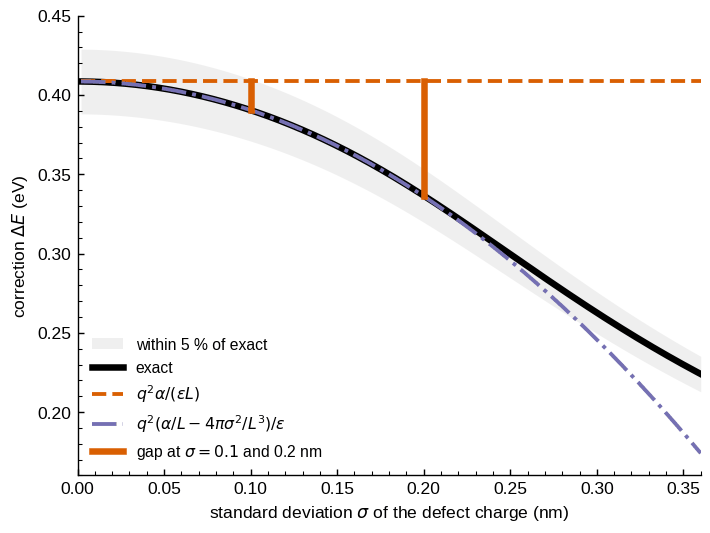

A defect of charge $q=+2$ sits in a periodically repeated cubic cell of side $L=1$ nm. The host is a model medium with constant permittivity $\varepsilon=20$, not a particular oxide. Adding $\Delta E$ to the cell's energy gives that of the isolated defect. The defect charge is a Gaussian of standard deviation $\sigma$ along each axis, and "exact" means exact for this model. The formulas use Rydberg units, with $\alpha=2.837$; the axis is in eV.

**1. How wide may the charge be if the point-charge formula is to stay within 5 % of the exact correction?**

Follow the dashed line to the upper edge of the grey band. It leaves at about $\sigma=0.10$ nm, close to the first vertical bar. Up to there, $q^2\alpha/(\varepsilon L)$ is good enough by this standard. Beyond it, the formula overcorrects by more than 5 %.

**2. How does the error of the point-charge formula grow with $\sigma$, and what range would a 1 % tolerance leave?**

See how many times the shorter orange bar fits into the longer one. Between them $\sigma$ doubles, so a linear error would give two and a cubic error eight. The count you find belongs to a square.

The square comes from the uniform background that neutralizes the cell. Around the defect, its potential varies on average as the distance squared, so spreading the charge changes the energy by an amount proportional to $\sigma^2$. This is the second term of the dash-dotted formula.

That term also gives the range. If the point-charge result is 1 % above the exact one, then

$$\frac{4\pi\sigma^2}{L^2}=\alpha\left(1-\frac{1}{1.01}\right)=0.0281,$$

so $\sigma=0.047$ nm. A tolerance five times stricter still leaves almost half the range.

**3. The dash-dotted curve follows the exact one closely, then drops below it. Where does it stop being good enough, and what has it left out?**

It crosses the lower edge of the band at about $\sigma=0.29$ nm, so the width term nearly triples the usable range. What it lacks is the overlap of neighbouring defect charges. Two overlapping Gaussians repel each other less than two point charges at the same centres. This lowers the energy of the periodic array, so more must be added to reach the isolated defect.

Test this at the right edge, $\sigma=0.36$ nm. For centres a distance $L$ apart, the repulsion is weakened by the fraction $\operatorname{erfc}(L/2\sigma)=0.0495$. Each pair is shared between two cells, so each of the six nearest neighbours contributes this fraction of $q^2/(\varepsilon L)=0.144$ eV:

$$6\times0.144\ \text{eV}\times0.0495=0.043\ \text{eV}.$$

Compare this with the vertical distance between the black and dash-dotted curves there. The nearest neighbours account for most of it, and more distant ones supply the rest. Because the overlap fades extremely fast as $\sigma/L$ shrinks, the two curves are indistinguishable over the left half of the plot.

**4. A defect with $\sigma=0.20$ nm is moved to a cell with $L=2$ nm. Can the same figure tell you whether the point-charge formula is now good enough?**

Yes. Apart from the common factor $q^2/(\varepsilon L)$, every curve depends only on $\sigma/L$. The new case has $\sigma/L=0.10$, so read the plot at 0.10 nm and halve all energies. The point-charge formula now just meets the 5 % standard.

Its error in eV is half the length of the shorter bar; in the old cell it was the full length of the longer one. Doubling $L$ has reduced it by $2^3=8$, although the correction itself has only roughly halved.

The limits can therefore be stated for any cubic cell in this model, whatever $q$ and $\varepsilon$:

| Formula | Within 5 % of exact for |
|---|---|
| $q^2\alpha/(\varepsilon L)$ | $\sigma\lesssim0.10\,L$ |
| with the $\sigma^2$ term | $\sigma\lesssim0.29\,L$ |

These ranges concern the width of the charge alone. In a real host, the permittivity depends on wavelength, which adds another $1/L^3$ term that can exceed the width term and have the opposite sign. Meeting the 5 % standard here does not guarantee 5 % accuracy for a real oxide.